One oxide site, one electron, one proton

Student: A surface hydroxyl couple on a RuO₂ film has two reduction potentials, one with the proton on and one with it off, and two acid constants, one for each oxidation state. Why should three of these four numbers fix the fourth?

Lecturer: Take one model site on the film and let it hold zero or one extra electron and zero or one extra proton. That gives four states, with charges counted relative to the first:

O: S–O, oxidised, no proton
R: S–O⁻, reduced, no proton
OH: S–OH⁺, oxidised, with proton
RH: S–OH, reduced, with proton

The film supplies electrons at potential E, measured against a reference electrode whose potential does not depend on the pH of the solution. The solution supplies protons at a given pH = −log₁₀ a(H⁺).

Student: Oxide surfaces charge up, and neighbouring sites feel each other. Where does that go?

Lecturer: Into the premises. The sites are identical and independent, and each sits at the electric potential of the solution, so E acts on the electron and not on the proton. The binding energies depend on neither E nor pH. The film is in equilibrium with the solution.

Student: Then write down the energies.

Lecturer: Let k be Boltzmann's constant and e the positive elementary charge, so kT/e = RT/F. Call E₁ = E⁰(O/R) and E₂ = E⁰(OH/RH). Relative to O, with both reservoirs included, the free energies are

G(O) = 0
G(R) = e(E − E₁)
G(OH) = kT ln 10 · (pH − pKa,ox)
G(RH) = G(R) + G(OH) − J

Raising E lowers the energy of electrons in the film, so moving one to the site costs more; hence the sign in G(R). The energy J is what electron and proton gain by sharing the site.

Student: That looks rigged. You put in a single J, so of course a single relation comes out.

Lecturer: J is a definition: J = G(R) + G(OH) − G(O) − G(RH). Any four energies can be written this way. At given E and pH, setting G(O) to zero leaves three free energies, and E₁, pKa,ox and J supply them.

Student: So where are E₂ and pKa,red?

Lecturer: A standard potential is the E at which the two partners of an electron step are equally populated. A pKa is the pH at which the two partners of a proton step are. Setting G(OH) = G(RH) gives e(E − E₁) = J, so

E₂ = E₁ + J/e.

Setting G(R) = G(RH) gives kT ln 10 · (pH − pKa,ox) = J, so

pKa,red = pKa,ox + J/(kT ln 10).

The same J appears in both. Eliminate it:

E₂ − E₁ = (kT ln 10/e)(pKa,red − pKa,ox).

This is the closure of the square, with ln 10 = 2.303.

Student: Does the general argument need your site at all?

Lecturer: No. It needs free energy to be a state function. Go from O + e⁻ + H⁺ to RH by two routes, per mole under standard conditions. Electron first gives −F E₁ − RT ln 10 · pKa,red. Proton first gives −RT ln 10 · pKa,ox − F E₂. Equating the two returns the closure relation.

Student: Give me numbers.

Lecturer: Take T = 298.15 K and three assumed model parameters: E₁ = 0.60 V, pKa,ox = 4 and J = 0.30 eV. They describe the model site, not a measured film. Then E₂ = 0.900 V and pKa,red = 9.07. The factor s = kT ln 10/e is 59.16 mV, and s times the pKa difference is 0.300 V, which equals E₂ − E₁.

Student: Two potentials still don't tell me where the wave sits at a given pH.

Lecturer: For that we need the formal potential E′(pH): the potential at which half the sites are reduced, whatever their protonation. Use Boltzmann weights:

x = exp[−e(E − E₁)/kT]
y = 10^(pKa,ox − pH)
g = exp(J/kT)

The four weights are 1 for O, x for R, y for OH and gxy for RH. The ratio of reduced to oxidised sites is therefore

reduced/oxidised = x(1 + gy)/(1 + y).

Setting it to 1 gives x = (1 + y)/(1 + gy). Take the logarithm and use gy = 10^(pKa,red − pH):

E′(pH) = E₁ + (kT/e) ln{[1 + 10^(pKa,red − pH)]/[1 + 10^(pKa,ox − pH)]}.

Student: And the usual route through the Nernst equation?

Lecturer: Let Γ be the number of sites per area in one state, with activities proportional to Γ and the same factor for O and R. Then E = E₁ + (RT/F) ln(Γ_O/Γ_R). The acid equilibria make the total reduced amount Γ_R[1 + 10^(pKa,red − pH)] and the total oxidised amount Γ_O[1 + 10^(pKa,ox − pH)]. Equal totals give the same formula, bracket for bracket. The brackets are the sums over protonation in the four-state model.

Student: I'd like to see the model solved without that formula.

Lecturer: Then fix the pH, add up the four weights, and search numerically for the E at which the reduced fraction is 1/2. The last column gives the downward slope, which we derive next.

pH | E′ by search (V) | E′ by formula (V) | −dE′/dpH (mV)
1.0 | 0.9000 | 0.9000 | 0.06
4.0 | 0.8822 | 0.8822 | 29.58
6.5 | 0.7521 | 0.7521 | 58.81
9.0 | 0.6200 | 0.6200 | 31.99
12.0 | 0.6000 | 0.6000 | 0.07

Student: I expected the full slope, −s per pH unit, everywhere between the two pKa values. At pH 4.0, which is pKa,ox, I see about half of it. Is something wrong?

Lecturer: The expectation is. Differentiate the formula:

dE′/dpH = −s(θred − θox),
θred = gy/(1 + gy), θox = y/(1 + y).

Here θred is the protonated fraction of the reduced sites and θox that of the oxidised sites. Their difference is the mean number of protons a site gains when it is reduced at fixed pH. The slope counts protons per electron.

Student: Show me that count at pKa,ox.

Lecturer: There y = 1. At half reduction, a quarter of all sites are O and a quarter are OH. The RH share is 0.500, and the R share is 4.2 × 10⁻⁶. Half of the oxidised sites already carry the proton, so reduction brings in θred − θox = (g − 1)/[2(g + 1)] protons on average. For g > 1 that is less than one half. At pKa,red, where gy = 1, the same expression results.

Student: Then where is the slope steepest, and does it ever reach −s?

Lecturer: Write the difference as

θred − θox = (g − 1)/(1 + g + gy + 1/y).

For g > 1 it is largest where gy + 1/y is smallest, which is at y = 1/√g. That is the pH midway between the two pKa values, here 6.54. The largest value is (√g − 1)/(√g + 1), which is below 1 for every finite J. In our model the steepest slope is −58.82 mV per pH unit, against −s = −59.16 mV. The full slope is a limit, approached when pKa,ox lies far below the pH and pKa,red far above it.

Student: Why carry four states, then? Keep S–O and S–OH, and call the couple one electron plus one proton.

Lecturer: Try it. With weights 1 and gxy, half reduction means gxy = 1, and so

E′(two states) = E₁ + s(pKa,red − pH).

This is a straight line of slope −s at every pH, with no plateaus. It crosses the level E₁ at pH = pKa,red. By closure, it crosses the level E₂ at pH = pKa,ox. So the two pKa values are the corners of a broken line made of two levels and one slanted piece, and the four-state curve rounds those corners.

Half reduction fixes E′ at each pH, with four states or with two, and both results are plotted here for T = 298.15 K, E₁ = 0.60 V, pKa,ox = 4 and J = 0.30 eV. Midway between the two marked pKa values the curves nearly coincide. Towards lower and higher pH the two-state line runs straight on, while the four-state curve bends near each pKa and levels off, at E₂ on the left and at E₁ on the right.

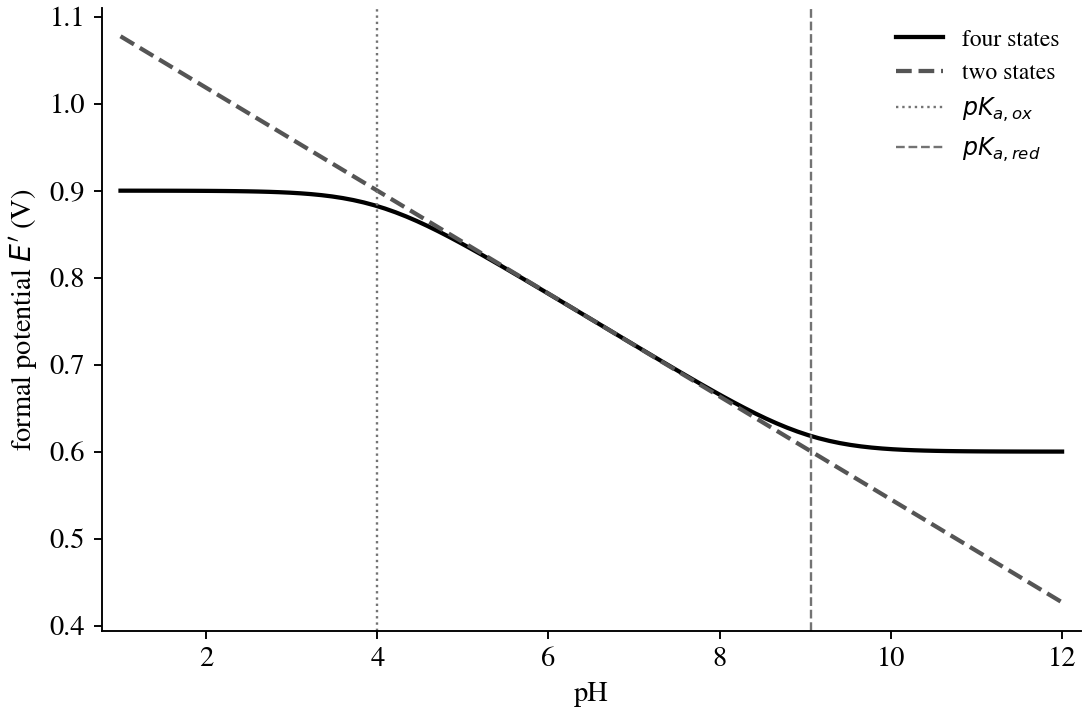

Student: By how much?

Lecturer: At pKa,red the curve lies above the corner by (kT/e) ln[2g/(1 + g)], which is 17.8 mV here. At pKa,ox it lies below the corner by the same amount. At the midpoint, curve and line meet at E₁ + J/(2e) = 0.750 V.

Student: Could three states do the job?

Lecturer: Not for this result. Remove one corner of the square and no closed path remains, so there is no closure to state. Remove OH, for instance, and half reduction gives E₁ + (kT/e) ln(1 + gy), which keeps rising as the pH falls and never levels off at E₂. With one site that holds at most one extra electron and one extra proton, four states are the smallest complete set.

Student: Suppose J = 0. The site still binds protons, so surely the potential still moves?

Lecturer: With J = 0 we have g = 1, the two brackets cancel, and E′ = E₁ at every pH. Protons bind, but equally to both oxidation states, so reduction brings in none. If J is negative, then g < 1, pKa,red lies below pKa,ox, and E′ rises with pH.

Student: What if I plot against a reversible hydrogen electrode in the same solution?

Lecturer: At fixed hydrogen pressure, the Nernst equation makes that electrode's potential fall by s per pH unit on our fixed scale. On the hydrogen scale the slope is therefore s(1 − θred + θox). At the midpoint that is 0.34 mV per pH unit. Far outside the two pKa values it tends to +s, since there the couple exchanges an electron without a proton.

Student: So if I had the whole curve, I could read off J?

Lecturer: Yes, within these premises. At low pH, y grows without bound and E′ tends to E₂. At high pH, y vanishes and E′ tends to E₁. The total drop is J/e, here 0.300 V. Divide it by s and you have pKa,red − pKa,ox = 5.07. The height of the step and the distance between its corners are the same energy J, measured once in volts and once in pH units.